# Dexter exchange transfer and its spin selection rule

An excited donor D can pass its energy to an acceptor A by exchanging an electron with it. When the transitions change the spin of both centres, the rate is

$$k=\frac{2\pi}{\hbar}\,\eta\,K^2e^{-2R/L}\,J,\qquad J=\int f_D(E)\,f_A(E)\,\mathrm dE. \tag{1}$$

Here $R$ is the separation, $K$ an energy, $L$ a decay length and $\eta$ a spin factor. The emission line shape $f_D$ and the absorption line shape $f_A$ each have unit area on the energy scale, so $J$ is an inverse energy. We derive (1) first from determinants and the golden rule, and then from spin tensors and the equation of motion of the density operator.

## The model

**Electrons.** The Hamiltonian contains no spin operators, and each centre keeps a fixed number of electrons. Excitation moves one electron from orbital $d$ to $d'$ on the donor, or from $a$ to $a'$ on the acceptor. All orbitals are real and orthonormal. The spins of the centres are $S_D$ and $S_A$, primed after the transfer; the total spin is $S$, with projection $M$. We treat two cases.

- *Closed-shell centres.* The ground configurations are $d^2$ and $a^2$. The excited configurations $dd'$ and $aa'$ are singlets or triplets.
- *A pair of Mn²⁺ ions,* as a model for migration in MnF₂. In the ground state five electrons occupy five orbitals with spin 5/2, a sextet. Excitation empties $d$ and fills $d'$ doubly, while the three other electrons, the spectators, stay coupled to spin 3/2, a quartet. One such excited orbital state is kept on each ion. The process is ${}^4D^*+{}^6A\to{}^6D+{}^4A^*$.

With the notation

$$(pq|rs)=\iint p(\mathbf r_1)q(\mathbf r_1)\,\frac{e^2}{4\pi\varepsilon_0r_{12}}\,r(\mathbf r_2)s(\mathbf r_2)\,\mathrm d^3r_1\,\mathrm d^3r_2,$$

the two integrals needed are

$$C=(dd'|aa'),\qquad X=(d'a'|da). \tag{2}$$

The Coulomb integral $C$ couples two transition densities, one on each centre. The exchange integral $X$ couples two overlap densities, each a product of orbitals from different centres.

**Distance.** Represent the tails of $d$ and $a$, before orthogonalisation, by $\phi=(\kappa^3/\pi)^{1/2}e^{-\kappa r}$ about each centre, and those of $d'$ and $a'$ by the same form with $\kappa'$. As a premise of the model, set the overlaps of $d$ with $a'$ and of $d'$ with $a$ to zero, and orthogonalise the pairs $d,a$ and $d',a'$ separately. The product $\phi_D\phi_A$ is proportional to $e^{-\kappa(r_D+r_A)}$, where $r_D+r_A\ge R$. Its integral, in prolate spheroidal coordinates, is

$$\Omega=e^{-\kappa R}\left(1+\kappa R+\tfrac13\kappa^2R^2\right).$$

To first order in $\Omega$, symmetric orthogonalisation replaces $\phi_D$ by $\phi_D-\frac12\Omega\phi_A$, and likewise $\phi_A$. The overlap density becomes

$$d(\mathbf r)\,a(\mathbf r)=\phi_D\phi_A-\tfrac12\Omega\,(\phi_D^2+\phi_A^2).$$

Each term is $e^{-\kappa R}$ times a function that is bounded by a power of $R$ and decays exponentially outside a region of size $R$. The same holds for $d'a'$ with $\kappa'$. Hence $X=P(R)\,e^{-(\kappa+\kappa')R}$, with $|P|$ bounded by a power of $R$. Over the distances considered we take $|P|$ to be a constant $K$:

$$|X|=Ke^{-R/L},\qquad 1/L=\kappa+\kappa'. \tag{3}$$

**Nuclei.** The states are Born–Oppenheimer products, and $C$ and $X$ are independent of the vibrational coordinates (the Condon premise). The two centres have separate sets of coordinates. Their nuclear Hamiltonians in the ground and excited states, $h_D^g,h_D^e,h_A^g,h_A^e$, include the electronic energies and do not depend on spin orientation.

The donor starts in level $n$ of $h_D^e$ with thermal probability $p_n$ and ends in level $n'$ of $h_D^g$, releasing the energy $E_{nn'}$. The acceptor starts in level $l$ of $h_A^g$ with thermal probability $q_l$ and ends in level $l'$ of $h_A^e$, absorbing $E_{ll'}$. The line shapes are defined by

$$f_D(E)=\sum_{nn'}p_n|\langle n'|n\rangle|^2\,\delta(E-E_{nn'}),\qquad f_A(E)=\sum_{ll'}q_l|\langle l'|l\rangle|^2\,\delta(E-E_{ll'}). \tag{4}$$

Completeness of the final levels, with $\sum p_n=\sum q_l=1$, gives each unit area. The levels are taken to be dense enough for both functions to be continuous.

## First route: determinants and the golden rule

### The electronic matrix element

Take an initial determinant containing the spin orbitals $d'_\sigma$ and $a_\tau$, and a final one with $d_{\sigma'}$ and $a'_{\tau'}$ in their places. They differ in two spin orbitals. By the Slater–Condon rules the one-electron terms vanish, and the repulsion gives a direct term minus an exchange term:

$$\langle f|H|i\rangle=C\,\delta_{\sigma\sigma'}\delta_{\tau\tau'}-X\,\delta_{\sigma\tau'}\delta_{\tau\sigma'}. \tag{5}$$

In the first term each electron stays on its centre and keeps its spin, so neither $S_D$ nor $S_A$ can change. In the second, one electron goes from $d'$ to $a'$ and another from $a$ to $d$, each carrying its spin along. A centre then loses one spin 1/2 and gains another, so its spin changes by at most one. Since $H$ commutes with the total spin, the matrix element conserves $S$ and $M$ and is independent of $M$.

### Closed-shell centres

Start from $d^2a^2$. Form two initial determinants by replacing $d_\sigma$ with $d'_\sigma$, and two final ones by replacing $a_\tau$ with $a'_\tau$. Equation (5) gives $C-X\delta_{\sigma\tau}$, that is, the matrix

$$\begin{pmatrix}C-X&C\\C&C-X\end{pmatrix}.$$

The symmetric combination of the two determinants is the singlet, and the antisymmetric one is the triplet with $M=0$. These are the eigenvectors of the matrix, so singlet and triplet do not mix, and

$$V_{\text{singlet}}=2C-X,\qquad V_{\text{triplet}}=-X. \tag{6}$$

The process ${}^3D^*+{}^1A\to{}^1D+{}^3A^*$ is therefore allowed, and exchange supplies its whole amplitude.

### The manganese pair

A sextet state of given projection is the normalised sum, with equal coefficients, of all determinants with the required number of up spins, the orbitals being kept in a fixed order. Group these determinants by the projection $m$ of the spectator quartet and the projection $\mu$ of the triplet formed by the two active electrons. Counting them gives the positive coefficient $c(m,\mu)$ of each group:

$$c^2(m,\mu)=\binom{3}{\frac32+m}\binom{2}{1+\mu}\Big/\binom{5}{\frac52+m+\mu}. \tag{7}$$

Initially the donor's active pair is the singlet $d'^2$ and the acceptor's is a triplet. Finally the donor's is a triplet and the acceptor's is the singlet $a'^2$. For $\mu=1$ the replacements are $d'_\downarrow\to d_\uparrow$ and $a_\uparrow\to a'_\downarrow$, for which (5) gives $-X$. Rotational invariance gives the same value for the other $\mu$. The spectators are unchanged, so with $m_D,m_A$ for quartet projections and $M_D,M_A$ for sextet projections,

$$\langle M_D,m_A|H|m_D,M_A\rangle=-X\,c(m_D,\mu)\,c(m_A,\mu), \tag{8}$$

where $\mu=M_D-m_D=M_A-m_A$.

Label both initial and final states by their quartet and sextet projections, in that order. Then (8) is a rotationally invariant matrix in the product space of spins 3/2 and 5/2. That space contains $S=1,2,3,4$ once each, so the matrix has one eigenvalue $V_S$ for each $S$. Its trace in the block of total projection $M\ge1$ is

$$\sum_{S=M}^{4}V_S=-X\sum_m c^2(m,M-2m),$$

with $c=0$ for $|\mu|>1$. For $M=4,3,2,1$, equation (7) gives the sums on the right as $1,\ \frac25,\ \frac7{10},\ \frac35$. Successive differences give $-V_S/X=1,\ -\frac35,\ \frac3{10},\ -\frac1{10}$ for $S=4,3,2,1$. The signs depend on the phase convention, and the magnitudes are

$$|V_S|=\frac{S(S+1)}{20}\,|X|. \tag{9}$$

### The sum over vibrational states

By the Condon premise and the separation of the coordinates, the vibronic matrix element is $V_S\langle n'|n\rangle\langle l'|l\rangle$. The golden rule, summed over final levels and averaged over initial ones, reads

$$k_S=\frac{2\pi}{\hbar}V_S^2\sum_{nn'll'}p_nq_l\,|\langle n'|n\rangle|^2|\langle l'|l\rangle|^2\,\delta(E_{nn'}-E_{ll'}).$$

Insert

$$\delta(E_{nn'}-E_{ll'})=\int\delta(E-E_{nn'})\,\delta(E-E_{ll'})\,\mathrm dE.$$

The fourfold sum separates under the integral into the two double sums (4), and

$$k_S=\frac{2\pi}{\hbar}V_S^2\,J. \tag{10}$$

Define $\eta$ as the mean of $V_S^2/X^2$ over equally populated initial spin states. For triplet transfer (6) gives $\eta=1$. For the 24 states of the manganese pair (9) gives

$$\eta=\frac1{24}\sum_{S=1}^4(2S+1)\left[\frac{S(S+1)}{20}\right]^2=\frac12.$$

Averaging (10) and inserting (3) yields (1).

## Second route: spin tensors and the density operator

### The transfer operator

In second quantisation the repulsion is

$$\tfrac12\sum_{pqrs}\sum_{\sigma\tau}(pq|rs)\,c^\dagger_{p\sigma}c^\dagger_{r\tau}c_{s\tau}c_{q\sigma}.$$

The transfer comes from the terms that annihilate electrons in $d'$ and $a$ and create them in $d$ and $a'$. Each occurs twice, which cancels the factor 1/2. Bringing the donor operators to the left is an even permutation in the direct term and an odd one in the exchange term:

$$H_t=\sum_{\sigma\tau}\left[C\,c^\dagger_{d\sigma}c_{d'\sigma}\,c^\dagger_{a'\tau}c_{a\tau}-X\,c^\dagger_{d\sigma}c_{d'\tau}\,c^\dagger_{a'\tau}c_{a\sigma}\right].$$

Let $\mathbf s$ be half the vector of Pauli matrices, and define a spin scalar and a spin vector on the donor,

$$N_D=\sum_\sigma c^\dagger_{d\sigma}c_{d'\sigma},\qquad \mathbf T_D=\sum_{\sigma\sigma'}c^\dagger_{d\sigma}\,\mathbf s_{\sigma\sigma'}\,c_{d'\sigma'}.$$

Define $N_A$ and $\mathbf T_A$ in the same way, with $a'$ created and $a$ annihilated. The completeness relation of the Pauli matrices,

$$\delta_{\sigma\tau'}\delta_{\sigma'\tau}=\tfrac12\delta_{\sigma\sigma'}\delta_{\tau\tau'}+2\,\mathbf s_{\sigma\sigma'}\cdot\mathbf s_{\tau\tau'},$$

turns the transfer operator into

$$H_t=\left(C-\tfrac12X\right)N_DN_A-2X\,\mathbf T_D\cdot\mathbf T_A. \tag{11}$$

### The selection rule

Both terms of (11) are scalars under a joint rotation of all spins, and on each centre they have rank zero or one. The Wigner–Eckart theorem then gives three statements.

1. The total spin $S$ and its projection $M$ are conserved.
2. The spin of each centre changes by $0$ or $\pm1$.
3. If either centre changes its spin, the first term vanishes and the amplitude is proportional to $X$. Both $(S_D,1,S_D')$ and $(S_A,1,S_A')$ must then satisfy the triangle condition.

Conservation of total spin is thus necessary but not sufficient: a quintet donor and a singlet acceptor cannot exchange their spins through (11), although $S=2$ on both sides.

For singlet transfer the vector term vanishes. Each $N$ has the matrix element $\sqrt2$ between the closed shell and the excited singlet, so the amplitude is $2C-X$.

### The spin-changing amplitude

Let one centre go from spin $j$ to $j-1$ and the other from $j-1$ to $j$. Triplet transfer has $j=1$, and the manganese pair has $j=5/2$. We define reduced matrix elements by

$$\langle j'm'|T_q|jm\rangle=(-1)^{j'-m'}\begin{pmatrix}j'&1&j\\-m'&q&m\end{pmatrix}\langle j'\|T\|j\rangle,$$

with $T_{\pm1}=\mp(T_x\pm iT_y)/\sqrt2$. The theorem for the scalar product of two vector operators gives

$$|V_S|=2|X|\,\left|\begin{Bmatrix}S&j-1&j\\1&j-1&j\end{Bmatrix}\langle\|T_D\|\rangle\langle\|T_A\|\rangle\right|. \tag{12}$$

The reduced elements follow from the fully aligned states, which are single determinants. The component $T_{A,-1}=c^\dagger_{a'\downarrow}c_{a\uparrow}/\sqrt2$ takes the aligned sextet into the aligned quartet with an amplitude of magnitude $1/\sqrt2$. The component $T_{A,+1}$ does the same between the closed shell and the aligned triplet, and the donor's elements are those of the reverse steps. The $3j$ symbol for these aligned states has magnitude $(2j+1)^{-1/2}$. Each reduced element therefore has the squared magnitude $(2j+1)/2$.

Racah's formula gives the magnitude of the $6j$ symbol as $S(S+1)/[(2j-1)\,2j\,(2j+1)]$. Hence

$$|V_S|=\frac{S(S+1)}{2j(2j-1)}\,|X|,\qquad S=1,\dots,2j-1. \tag{13}$$

This is $|X|$ for triplet transfer and $S(S+1)|X|/20$ for the manganese pair.

By the orthogonality of the $6j$ symbols, the squares of the symbol in (12), weighted with $2S+1$, sum to $1/3$. There are $(2j-1)(2j+1)$ initial states, so the mean of $V_S^2/X^2$ is

$$\eta=\frac{4}{3}\,\frac{[(2j+1)/2]^2}{(2j-1)(2j+1)}=\frac{2j+1}{3(2j-1)}. \tag{14}$$

It equals 1 for $j=1$ and 1/2 for $j=5/2$.

### The rate from the equation of motion

For given $S$ and $M$ there are two electronic states, $i$ and $f$, coupled by a real $V_S$. Their nuclear Hamiltonians are $H_i=h_D^e+h_A^g$ and $H_f=h_D^g+h_A^e$. The electronic blocks of the density operator are operators on the nuclei, and the Liouville equation gives

$$i\hbar\dot\rho_{fi}=H_f\rho_{fi}-\rho_{fi}H_i+V_S(\rho_{ii}-\rho_{ff}),\qquad \dot P_f=-\frac{2V_S}{\hbar}\operatorname{Im}\operatorname{Tr}\rho_{fi},$$

where $P_f=\operatorname{Tr}\rho_{ff}$ is the probability that the transfer has occurred.

At $t=0$ let $\rho_{ii}=\rho_D\rho_A$, the product of the thermal states of $h_D^e$ and $h_A^g$, and let the other blocks vanish. This product commutes with $H_i$, so to first order in $V_S$ the source term is constant and

$$\rho_{fi}(t)=-\frac{iV_S}{\hbar}\int_0^t e^{-iH_fu/\hbar}\,\rho_D\rho_A\,e^{iH_iu/\hbar}\,\mathrm du.$$

Donor and acceptor operators commute, so the trace factorises:

$$\dot P_f=\frac{2V_S^2}{\hbar^2}\operatorname{Re}\int_0^tG_D(u)\,G_A(u)\,\mathrm du, \tag{15}$$

$$G_D(u)=\operatorname{Tr}\left[\rho_D\,e^{ih_D^eu/\hbar}e^{-ih_D^gu/\hbar}\right],\qquad G_A(u)=\operatorname{Tr}\left[\rho_A\,e^{ih_A^gu/\hbar}e^{-ih_A^eu/\hbar}\right].$$

Evaluated in the vibrational eigenstates, these correlation functions are the Fourier transforms of the line shapes (4):

$$G_D(u)=\int f_D(E)\,e^{iEu/\hbar}\,\mathrm dE,\qquad G_A(u)=\int f_A(E)\,e^{-iEu/\hbar}\,\mathrm dE.$$

The unit areas correspond to $G_D(0)=G_A(0)=1$.

Suppose that $G_DG_A$ is integrable and decays within a time $t_c$. For $t\gg t_c$ the upper limit in (15) can be taken to infinity, and $\dot P_f$ becomes a constant $k_S$. Since $G(-u)=G(u)^*$ for both functions, twice the real part is the integral over the whole axis. With $\int e^{i(E-E')u/\hbar}\,\mathrm du=2\pi\hbar\,\delta(E-E')$,

$$k_S=\frac{V_S^2}{\hbar^2}\int_{-\infty}^{\infty}G_DG_A\,\mathrm du=\frac{2\pi}{\hbar}V_S^2\int f_Df_A\,\mathrm dE. \tag{16}$$

Averaging with (14) and inserting (3) yields (1) again.

## Consequences

**Oscillator strengths.** Neither $X$ nor the normalised line shapes contain a transition dipole moment. The dipole operator is a spin scalar, so in this model both spin-changing transitions have zero oscillator strength, while the rate (1) is nonzero whenever $X$ and $J$ are.

**Oriented spins.** Let the two manganese ions be fully aligned, before and after the transfer, along axes that make an angle $\theta$. The spectators are unchanged, and the active triplet must be projected from one axis onto the other. The overlap of these two spin-1 states is $\cos^2(\theta/2)$, so the rate of this channel is proportional to $\cos^4(\theta/2)$. It vanishes for opposed spins, where $M$ would have to change from $-1$ to $+1$. By (8), the opposed pair can still transfer by leaving the donor with $M_D=1/2$, at $c^2(\frac32,-1)=\frac1{10}$ of the rate for parallel spins.

**Migration along a chain.** Consider a chain of identical model Mn²⁺ ions. Give each a coordinate $Q$ with ground-state energy $\frac12bQ^2$ and excited-state energy $E_0+\frac12b(Q-Q_0)^2$, and treat $Q$ as classical and static during $t_c$. With the relaxation energy $\lambda=\frac12bQ_0^2$, the vertical gap is $E_0+\lambda-bQ_0Q$. In either state $Q$ has a Gaussian distribution of variance $k_BT/b$, centred at $0$ or at $Q_0$.

Thus $f_A$ and $f_D$ are Gaussians centred at $E_0+\lambda$ and $E_0-\lambda$, with variance $w^2=2\lambda k_BT$. Their overlap and the product of their transforms are

$$J=\frac{e^{-\lambda/2k_BT}}{\sqrt{8\pi\lambda k_BT}},\qquad G_DG_A=e^{-w^2u^2/\hbar^2-2i\lambda u/\hbar}, \tag{17}$$

so that $t_c=\hbar/w$.

Take the assumed parameters $K$ = 1 eV, $L$ = 0.05 nm, spacing $R$ = 0.35 nm and $\lambda$ = 0.1 eV; the results are those of the model and are not data for MnF₂. At $T$ = 300 K they give $|X|$ = 0.912 meV, $w$ = 71.9 meV and $J$ = 0.567 eV⁻¹. The four spin channels have the following rates.

| $S$ | Number of states | $\lvert V_S/X\rvert$ | $k_S$ (s⁻¹) |
|---|---|---|---|
| 1 | 3 | 1/10 | 4.50 × 10⁷ |
| 2 | 5 | 3/10 | 4.05 × 10⁸ |
| 3 | 7 | 3/5 | 1.62 × 10⁹ |
| 4 | 9 | 1 | 4.50 × 10⁹ |

The mean rate is $k$ = 2.25 × 10⁹ s⁻¹. It falls tenfold when $R$ grows by $\frac12L\ln10$ = 0.0576 nm. The correlation time is 9.15 fs, and for the fastest channel $k_4t_c$ = 4.1 × 10⁻⁵, so times with $t_c\ll t\ll1/k_S$ exist.

Let the excitation hop between nearest neighbours, and let spins and vibrations return to equilibrium between hops. It then takes steps of $\pm R$ at a total rate $2k$, and its mean square displacement is $2kR^2t$. For exponential decay with an assumed lifetime $t_0$ = 1 ms, it makes on average $2kt_0$ = 4.5 × 10⁶ hops. Its root mean square displacement is $R\sqrt{2kt_0}$ = 740 nm.

How far apart can two ions be before decay outruns transfer? The plot compares the mean rate $k$ and the rates of the fastest and slowest spin channels with $1/t_0$ as $R$ varies, at $T$ = 300 K and with $K$, $L$ and $\lambda$ held at their assumed values. The mean rate falls to $1/t_0$ at $R$ = 0.72 nm, and the factor of 100 between $k_4$ and $k_1$ separates their crossings by only 0.12 nm.

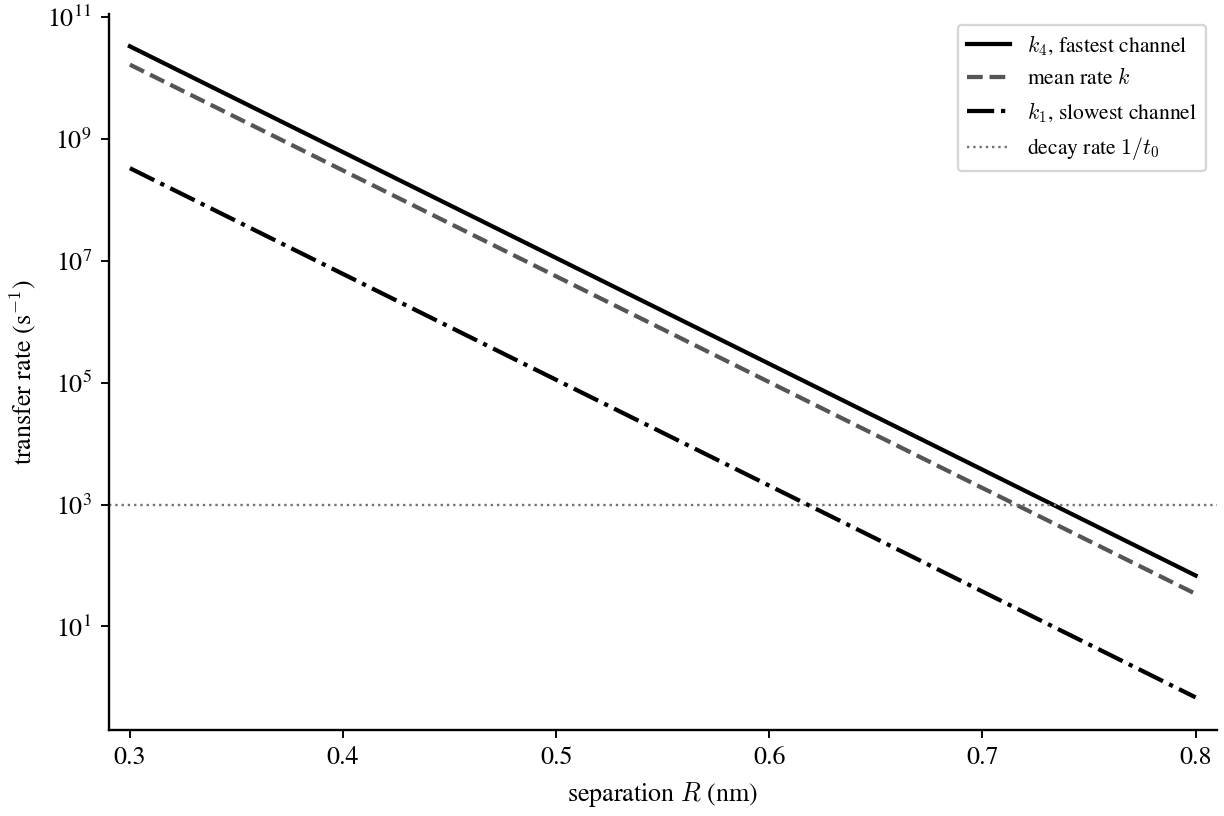

## What each route assumes

**Both routes** use a spin-free Hamiltonian, orthonormal orbitals and a fixed number of electrons on each centre. These premises give the selection rule. The product form $V_S^2J$ uses in addition the Born–Oppenheimer and Condon premises, separate vibrational coordinates for the two centres and independent, stationary initial populations, here thermal. The exponential law (3) uses the exponential tails, zero overlap of $d$ with $a'$ and of $d'$ with $a$, and a constant prefactor. The value $\eta=1/2$ of the manganese pair is the mean over degenerate, equally populated spin states.

**The first route** needs explicit wave functions: each state is a combination of determinants from one configuration, and the spectators are the same before and after the transfer. It takes the golden rule as given, with its conditions. The coupling is treated in lowest order, the final levels form a continuum, and the time is short compared with $1/k_S$ but long compared with $\hbar$ divided by the energy scale on which the spectra vary.

**The second route** obtains the selection rule from the tensor ranks in (11), for any states of definite spin on each centre. The configurations enter through the reduced matrix elements, and so fix the magnitudes in (13) and (14). In place of the golden rule it assumes a factorised initial state without electronic coherence, a coherence calculated to first order in $V_S$, and a correlation function that decays. Equation (15) requires $P_f\ll1$, and the constant rate (16) requires $t_c\ll t\ll1/k_S$. For the Gaussian lines (17), $t_c=\hbar/w$, and the two routes require the same interval of time.